BACK-GATE THRESHOLD CONTROL OF A FULLY DEPLETED FILM: THE ASSUMPTION THAT THE CHANNEL SITS AT THE FRONT INTERFACE

1. Statement

A silicon film of thickness t lies between a front gate oxide and a buried oxide. Per unit area the three layers have the capacitances Cox (front oxide), Csi = εs/t (film) and Cbox (buried oxide), where εs is the permittivity of silicon. With the front channel at threshold and the back interface depleted, the threshold voltage Vth of the front gate follows the back-gate voltage Vbg with the slope

s₀ = dVth/dVbg = −Csi Cbox / [Cox (Csi + Cbox)].   (1)

Equation (1) assumes that the channel electrons sit at the front interface itself, at depth zero. If their mean depth is ζ, the slope becomes

s = −(A + ζ) / (B + t − ζ),  A = εs/Cox,  B = εs/Cbox.   (2)

A and B are the oxide thicknesses converted to silicon thicknesses of equal capacitance. To first order in ζ,

s ≈ s₀ [1 + ζ/A + ζ/(B + t)].   (3)

The correction raises the magnitude of the slope. For a model nanowire device with a buried oxide of 145 nm at 0.1 K, whose other parameters are listed in section 5, it amounts to 29.2 percent of s₀ at zero film field.

For fixed permittivities and layer thicknesses, a centroid that stays fixed as the temperature changes makes the slope independent of temperature. It does not by itself make the slope equal to s₀; for that, the centroid must also lie at the interface.

2. Premises and conventions

The coordinate z runs from the front interface (z = 0) to the back interface (z = t). The electrostatic potential is φ(z), the elementary charge is e > 0, and the conduction-band edge measured from the Fermi level is −eφ(z). The source fixes the Fermi level. The following premises hold throughout.

(a) The nanowire is treated as a wide flat film, so that φ depends on z alone.
(b) Both gates are equipotential planes.
(c) Dopant, interface and trap charges do not change with the gate voltages.
(d) At threshold the mobile charge is so dilute that it is left out of the Poisson equation.
(e) The electrons have one effective mass m along z, and their wave function vanishes at both interfaces.
(f) Threshold means that the lowest subband edge E₀ coincides with the Fermi level.

Premise (f) can be replaced by a fixed sheet density n. For one two-dimensional subband with density of states D, n = D kT ln{1 + exp[(EF − E₀)/kT]}. This is a monotonic function of EF − E₀, so at a given temperature a fixed n fixes EF − E₀, whatever the back-gate voltage.

3. Where the assumption enters

Change the two gate voltages by small amounts δVth and δVbg that keep the device at threshold. By premises (c) and (d) no charge inside the stack changes. Gauss's law then makes the change δD of the electric displacement the same in all three layers. Counting down from the front gate, the potential in the film changes by

δφ(z) = δVth − δD (1/Cox + z/εs).   (4)

Counting up from the back gate gives the same quantity as

δφ(z) = δVbg + δD [1/Cbox + (t − z)/εs].   (5)

So far nothing has been said about the channel. One more condition is needed to fix the ratio of the two voltage changes, and this is where the assumption enters. The usual derivation holds the surface potential constant at threshold:

δφ(0) = 0.   (6)

With z = 0, equation (4) gives δVth = δD/Cox and equation (5) gives δVbg = −δD (1/Cbox + 1/Csi). Their ratio is equation (1).

Condition (6) is the right threshold condition for electrons at z = 0. An electron spread over the film samples the potential at other depths too. Its subband edge can move while the surface potential stands still.

4. Proof of the corrected slope

Let ψ be the normalised ground state of H = −(ħ²/2m) d²/dz² − eφ(z), with Hψ = E₀ψ. Under the change δφ the energy E₀ = ⟨ψ|H|ψ⟩ changes for two reasons: H changes, and ψ changes. The second part is E₀ δ⟨ψ|ψ⟩, which vanishes because ψ stays normalised. What remains is the Hellmann–Feynman result

δE₀ = −e ⟨ψ|δφ|ψ⟩.   (7)

By equation (4), δφ is a linear function of z. The average of a linear function is its value at the average position, so

δE₀ = −e δφ(ζ),  ζ = ⟨ψ|z|ψ⟩.   (8)

Threshold requires δE₀ = 0. The correct replacement for condition (6) is therefore

δφ(ζ) = 0.   (9)

The potential is held fixed at the centroid of the channel, not at the interface. Setting z = ζ in equations (4) and (5) gives

δVth = δD (A + ζ)/εs,
δVbg = −δD (B + t − ζ)/εs.

Their ratio is equation (2). Fixed dopant charge may bend φ(z) inside the film without altering this proof, since it drops out of δφ. It affects the slope through the value of ζ.

For the first correction, write equation (2) as

s = s₀ (1 + ζ/A) / [1 − ζ/(B + t)]

and expand in ζ. The numerator contributes ζ/A and the denominator ζ/(B + t), which gives equation (3). The first term says that the front gate acts through an additional silicon layer of thickness ζ. The second says that the back gate acts through a layer thinner by the same amount.

5. The centroid in an undoped film

To find ζ, take a film without fixed charge in its interior. The electric field G along z is then uniform, and G > 0 pushes electrons towards the front interface. Measure energy from the conduction-band edge at z = 0 and define

E_t = ħ²/(2mt²),  x = z/t,  β = eGt/E_t.

The confinement energy is ε₀ = E_t w(β), where w is the lowest eigenvalue of

−ψ″ + βxψ = wψ,  ψ(0) = ψ(1) = 0.   (10)

Applying the Hellmann–Feynman result to β gives the centroid directly from the energy:

ζ = t dw/dβ.   (11)

In the basis √2 sin(nπx), n = 1, 2, 3, …, equation (10) is a matrix problem with elements n²π²δₙₗ + βXₙₗ. Here Xₙₙ = 1/2. For n + l odd, Xₙₗ = −8nl/[π²(n² − l²)²]; the remaining elements of X vanish. The values of w below are the lowest eigenvalues of this matrix, truncated to a finite basis, and ζ follows from their central difference in β.

The threshold condition is φ(0) = ε₀/e. Let Uf and Ub be the applied front-gate and back-gate voltages, each shifted by a constant that absorbs the work functions and the fixed interface charges. Adding the potential drops across the layers gives

Uf = ε₀/e + AG,
Ub = ε₀/e − (B + t)G.   (12)

Since d(ε₀/e)/dG = ζ, the derivative dUf/dUb reproduces equation (2).

The model device has these parameters:

Buried oxide thickness: 145 nm, given.
Temperature: 0.1 K, given.
Film thickness t: 10 nm, assumed.
Front oxide thickness: 6 nm, assumed.
Relative permittivity of both oxides: 3.9, assumed.
Mass m: 0.9 electron masses, assumed.
Relative permittivity of silicon: 11.7, compiled value at 300 K (Ioffe Institute), carried over to the device temperature as a premise.

They give A = 18 nm, B = 435 nm and E_t = 0.423 meV. The uncorrected slope is s₀ = −40.4 mV/V.

6. Size of the correction

At G = 0 the ground state is symmetric about the middle of the film, so ζ = t/2. For larger G the centroid is found from equation (11). In the table, "first order" is the correction ζ/A + ζ/(B + t) from equation (3), and "full" is s/s₀ − 1 from equation (2).

G (mV/nm) | Ub (V) | ζ (nm) | s (mV/V) | first order (%) | full (%)
0 | 0.00418 | 5 | −52.3 | 28.9 | 29.2
2 | −0.877 | 4.04 | −50.0 | 23.4 | 23.6
5 | −2.20 | 3.17 | −47.9 | 18.3 | 18.4
10 | −4.41 | 2.52 | −46.4 | 14.6 | 14.7

A more negative back gate presses the electrons towards the front interface, and the correction falls from row to row. In the last row it still exceeds one tenth of s₀. These are results of the model, since they rest on its assumed parameters.

The slope moves from its mid-film value towards s₀ as the film field grows, quickly at first and then more slowly, but does not reach s₀ in the range shown. The curve is equation (2) with ζ from equation (11), plotted against G for a film of 10 nm, a front oxide of 6 nm, a buried oxide of 145 nm and a mass of 0.9 electron masses. The horizontal lines give the slope for a centroid held at the front interface and at the middle of the film.

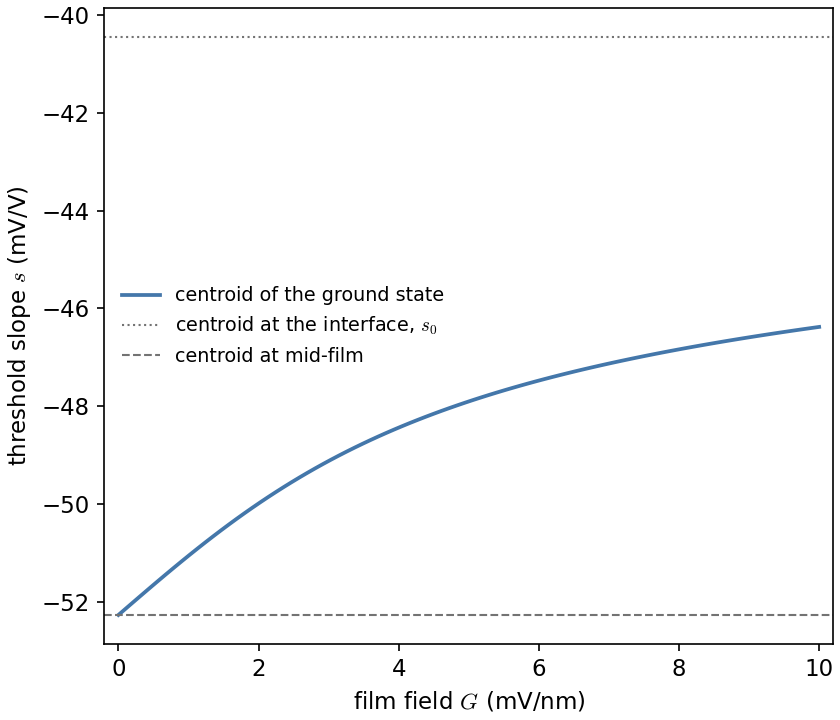

The size is set mainly by ζ/A. At G = 0 this term is 27.8 percent, while ζ/(B + t) is 1.12 percent. The thick buried oxide thus suppresses the second term but leaves the first unchanged: A contains the front oxide alone.

The back interface must remain depleted of holes for the table to apply. The valence-band edge is highest at z = t, where it lies at eGt − ε₀ − Eg relative to the Fermi level. With the compiled gap Eg = 1.12 eV at 300 K (Dahvyd Wing 2021), again carried over as a premise, the edge in the last row lies 1.06 eV below the Fermi level.

7. Consequence for a threshold sweep

The correction can also be stated for a finite sweep. Let the back gate move from the first row of the table to a row with field G, and let Δε₀ be the resulting increase of the confinement energy. Equations (12) give

ΔUf = Δε₀/e + AG,
−ΔUb = (B + t)G − Δε₀/e.

The uncorrected rule predicts a threshold shift of |s₀|(−ΔUb) = AG − |s₀|Δε₀/e. The part it misses is

ΔUf − |s₀|(−ΔUb) = (1 + |s₀|) Δε₀/e.   (13)

For the row with G = 5 mV/nm, the full shift is 110 mV and the uncorrected rule gives 89.2 mV. The difference of 20.5 mV comes from the rise in confinement energy.

The same error appears when a slope is used to infer an oxide thickness. Solving equation (1) for the front oxide thickness, with the zero-field slope of the table inserted, returns 7.75 nm instead of the 6 nm put into the model.

8. Curvature as a signature of the moving centroid

With ζ fixed, equation (2) describes a straight line of Vth against Vbg. A centroid that moves with the field bends the line. The bend at G = 0 follows from perturbation theory.

Put y = x − 1/2 and ψ₀ = √2 cos(πy). The first-order change of the wave function is βψ₁, where

−ψ₁″ − π²ψ₁ = −yψ₀.

The solution that vanishes at y = ±1/2 and is orthogonal to ψ₀ is

ψ₁ = √2 [y cos(πy)/(4π²) + (y² − 1/4) sin(πy)/(4π)].

This can be checked by substitution. The operator on the left turns y cos(πy) into 2π sin(πy), and it turns (y² − 1/4) sin(πy) into −2 sin(πy) − 4πy cos(πy). The sine terms cancel and the remaining term is −√2 y cos(πy).

The centroid is then ζ/t = 1/2 + 2β∫yψ₀ψ₁dy, with the integral taken from −1/2 to 1/2. Carrying it out gives

ζ = t(1/2 − κβ),  κ = (15 − π²)/(24π⁴).   (14)

Hence dζ/dG = −κet²/E_t at G = 0. From equation (2), ds/dζ = −(A + B + t)/(B + t − ζ)², and from equation (12), dG/dUb = −1/(B + t − ζ). Multiplying the three factors yields

d²Vth/dVbg² = −(κet²/E_t) (A + B + t)/(B + t − t/2)³.   (15)

In the model device this is −2.82 mV/V². The negative sign means that the magnitude of the slope decreases as the back gate is made more negative, in agreement with the table. A wrong value of a fixed oxide capacitance changes the slope of a straight line but produces no such bend.

9. Temperature

At fixed layer thicknesses, equation (2) contains the temperature only through the permittivities and ζ. For fixed permittivities and thicknesses, the slope is therefore independent of temperature as long as ζ and the trap charge are fixed.

For a given field, ζ stays fixed when the electrons occupy the lowest subband alone. At G = 0 the second subband lies 3π²E_t = 12.5 meV above the first, which is 1450 times kT at 0.1 K. In the other rows of the table the spacing is larger. With the Fermi level at E₀ and equal densities of states, the population of the second subband relative to the first is

ln[1 + exp(−Δ/kT)]/ln 2 < exp(−Δ/kT)/ln 2,

where Δ is the spacing. Thermal occupation of the second subband therefore leaves the centroid in place at this temperature. Cooling does not remove the correction, because ζ is the mean depth of the ground state itself.